# How the counts in a four-terminal nanowire cross respond to a change

Four silicon nanowires meet in a cross. Terminal 1 injects electrons, and each one ends up in terminal 2 (straight ahead), in terminal 3 or 4 (the side arms), or back in terminal 1. Let $n_j$ be the number that leaves the cross into terminal $j$ during a time $t$.

**Question.** How do the variance of $n_2$ and the covariance of $n_2$ and $n_3$ respond when

- A. the bias is doubled,
- B. a barrier in the input arm raises the reflection,
- C. a gate shifts electrons from terminal 2 to terminal 3,
- D. the readings of terminals 3 and 4 are added?

## Premises and starting point

The cross is a model with these properties:

- Each wire carries one mode, taken as a single spin- and valley-resolved channel.
- Electrons do not interact, and the junction is lossless and phase coherent.
- The temperature is zero. Terminal 1 has electrochemical potential $\mu+eV$, the other three have $\mu$, with $e>0$ and $V>0$.
- The scattering amplitudes $s_{jk}$, from terminal $k$ to terminal $j$, do not depend on energy within the bias window.
- The time is long, $t\gg h/(eV)$, and the part of each cumulant that grows linearly with $t$ is kept.

The bias is 1 mV and the counting time 1 ns. The probabilities $T_j=|s_{j1}|^2$ are assumed to be $T_1=$ 0.1 (reflection), $T_2=$ 0.6, $T_3=$ 0.2 and $T_4=$ 0.1. They add up to 1.

## The result to be used

Below $\mu$ all incoming states are filled, so all outgoing states are filled too and nothing fluctuates. Above $\mu+eV$ all are empty. Counting is therefore restricted to the window between, where terminal 1 alone supplies electrons. One mode offers

$$M=\frac{eVt}{h}$$

states in this window during $t$. Each is one attempt, and here $M=$ 242.

For one attempt, write the occupations of the incoming states as $F=\mathrm{diag}(1,0,0,0)$ and the counting factors as $\Lambda=\mathrm{diag}(e^{i\chi_1},\dots,e^{i\chi_4})$. The generating function of the outgoing counts for independent fermions is

$$\det\left[1-F+F S^\dagger\Lambda S\right]=(S^\dagger\Lambda S)_{11}=\sum_j T_j e^{i\chi_j}.$$

The first equality holds because rows 2 to 4 of the matrix are those of the unit matrix. The $M$ attempts multiply:

$$\ln Z=M\ln\Big[\sum_{j=1}^{4}T_j e^{i\chi_j}\Big].$$

For integer $M$ this is the multinomial distribution,

$$P(n_1,\dots,n_4)=\frac{M!}{n_1!\,n_2!\,n_3!\,n_4!}\,T_1^{n_1}T_2^{n_2}T_3^{n_3}T_4^{n_4},\qquad \sum_j n_j=M.$$

Derivatives with respect to $i\chi_j$ at $\chi=0$ give the mean and the covariances:

$$\langle n_j\rangle=MT_j,\qquad C_{jj}=MT_j(1-T_j),\qquad C_{jk}=-MT_jT_k\quad(j\neq k).$$

The minus sign expresses competition: an electron that goes to terminal 2 is missing in terminal 3. The correlation coefficient measures this competition independently of $M$:

$$\rho_{jk}=\frac{C_{jk}}{\sqrt{C_{jj}C_{kk}}}=-\sqrt{\frac{T_jT_k}{(1-T_j)(1-T_k)}}.$$

## Change A: double the bias

**Reasoning.** The window becomes twice as wide, so there are twice as many attempts, each with the same odds. Cumulants of independent attempts add. The variance doubles, the covariance becomes twice as negative, and $\rho_{23}$ stays put.

**Calculation.** At 2 mV, $M$ rises to 484. The variance $C_{22}$ goes from 58.0 to 116, and $C_{23}$ from −29.0 to −58.0. The relative spread

$$\frac{\sqrt{C_{22}}}{\langle n_2\rangle}=\sqrt{\frac{1-T_2}{MT_2}}$$

falls by the factor $1/\sqrt2$, from 0.0525 to 0.0371.

## Change B: raise the reflection

A barrier is placed in input arm 1, and the total reflection probability rises to an assumed $T_1'=$ 0.25.

**Reasoning.** Let $\tau$ be the barrier's transmission amplitude and $r'$ its reflection amplitude for waves coming back from the cross, with the propagation phases included. Summing the round trips between barrier and cross gives the amplitude into terminal $j\neq1$:

$$s_{j1}'=s_{j1}\,\tau\left[1+r's_{11}+(r's_{11})^2+\dots\right]=\frac{s_{j1}\,\tau}{1-r's_{11}}.$$

The added factor is the same for all three outputs, so their probabilities shrink in proportion:

$$T_j'=\lambda T_j,\qquad \lambda=\frac{1-T_1'}{1-T_1}.$$

Both factors in $T_2T_3$ fall, so the covariance must weaken. The variance of $n_2$ needs more care. It measures how undecided an attempt is about terminal 2, and $T_2(1-T_2)$ peaks at $T_2=1/2$. The starting value lies above the peak, so fewer arrivals can mean more noise.

**Calculation.** The two variances differ by

$$C_{22}'-C_{22}=M(T_2-T_2')(T_2+T_2'-1).$$

With $T_2'<T_2$, the variance rises exactly when $T_2+T_2'>1$. Here $\lambda=$ 0.833 and $T_2'=$ 0.500, so the condition is met. The mean $\langle n_2\rangle$ falls from 145 to 121, while $C_{22}$ rises by the factor 1.04. The covariance is multiplied by $\lambda^2=$ 0.694.

Change B, the barrier in the input arm, is continued here to total reflection, with the bias held at 1 mV, the counting time at 1 ns and the ratios of $T_2$, $T_3$ and $T_4$ at their starting values. The variance of $n_2$ first rises to a maximum at $T_2'=1/2$, returns to its starting value at $T_1'=$ 0.40, where $T_2+T_2'=1$, and then falls to zero. The covariance weakens all the way.

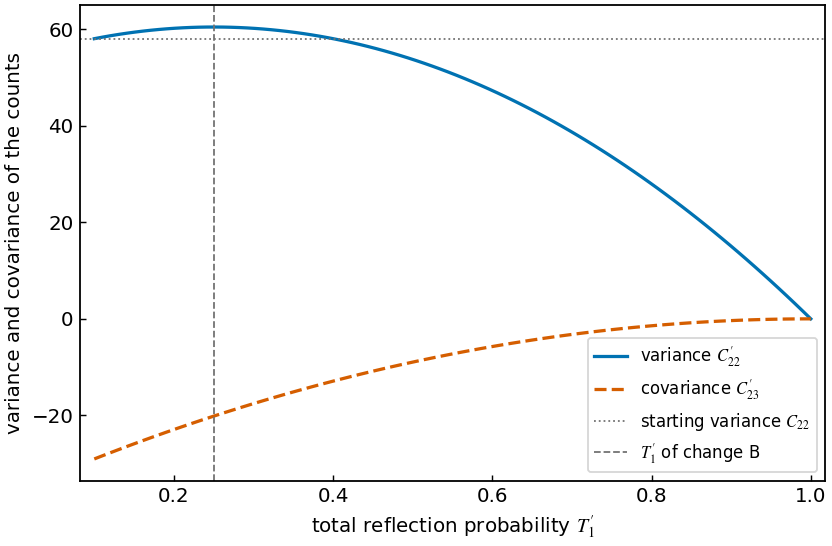

## Change C: steer electrons into a side arm

A gate moves an assumed probability $\delta=$ 0.2 from terminal 2 to terminal 3, while $T_1$ and $T_4$ are held fixed.

**Reasoning.** The sum $T_2+T_3$ is fixed, and a product with fixed sum is largest when its factors are equal. The shift makes them equal, so the covariance becomes more negative. The combined count $n_2+n_3$ cannot notice the shift, because its probability per attempt has not changed.

**Calculation.** The change of the covariance is

$$\Delta C_{23}=-M\delta\,(T_2-T_3-\delta).$$

It is negative for $0<\delta<T_2-T_3$. Here it amounts to −9.67. The variance of $n_2$ stays the same, because the new probability of terminal 2 equals $1-T_2$, and $T_2(1-T_2)$ is symmetric about $1/2$. The variance of $n_3$ rises by the factor 1.50. The variance of the sum,

$$C_{22}+C_{33}+2C_{23}=M(T_2+T_3)(1-T_2-T_3),$$

is 38.7 before and after.

## The first three changes side by side

| Case | $\langle n_2\rangle$ | $C_{22}$ | $C_{33}$ | $C_{23}$ | $\rho_{23}$ |
|---|---:|---:|---:|---:|---:|
| Start | 145 | 58.0 | 38.7 | −29.0 | −0.612 |
| A: bias doubled | 290 | 116 | 77.4 | −58.0 | −0.612 |
| B: more reflection | 121 | 60.4 | 33.6 | −20.1 | −0.447 |
| C: shift to arm 3 | 96.7 | 58.0 | 58.0 | −38.7 | −0.667 |

Change A alters the size of the covariance without altering the correlation. Changes B and C alter the odds of an attempt, and $\rho_{23}$ responds: it weakens in B and strengthens in C.

## Change D: add two readings

The junction and the bias return to their starting values. The counts of terminals 3 and 4 are now added to $n_s=n_3+n_4$.

**Reasoning.** The two side arms compete for the same electrons. A surplus in one tends to go with a deficit in the other, so part of the noise cancels in the sum. The variance of $n_s$ must be smaller than $C_{33}+C_{44}$. Terminal 2 now competes with both arms at once, so its covariance with $n_s$ is more negative than with $n_3$ alone.

**Calculation.** Adding the readings means setting $\chi_3=\chi_4$ in $\ln Z$. The two terminals then act as one, with probability $T_3+T_4$:

$$C_{ss}=M(T_3+T_4)(1-T_3-T_4)=C_{33}+C_{44}-2MT_3T_4,$$

$$C_{2s}=-MT_2(T_3+T_4).$$

The separate variances add up to 60.4, but the variance of the sum is 50.8. The covariance with terminal 2 goes from $C_{23}=$ −29.0 to $C_{2s}=$ −43.5.

## Answer

Under the stated premises:

- **A** doubles both the variance of $n_2$ and the size of the negative covariance.
- **B** raises the variance of $n_2$ although its mean falls, and weakens the covariance.
- **C** leaves the variance of $n_2$ unchanged and strengthens the covariance.
- **D** leaves the variance of $n_2$ unchanged. The added side-arm count has less variance than the two separate variances together, and a stronger negative covariance with $n_2$.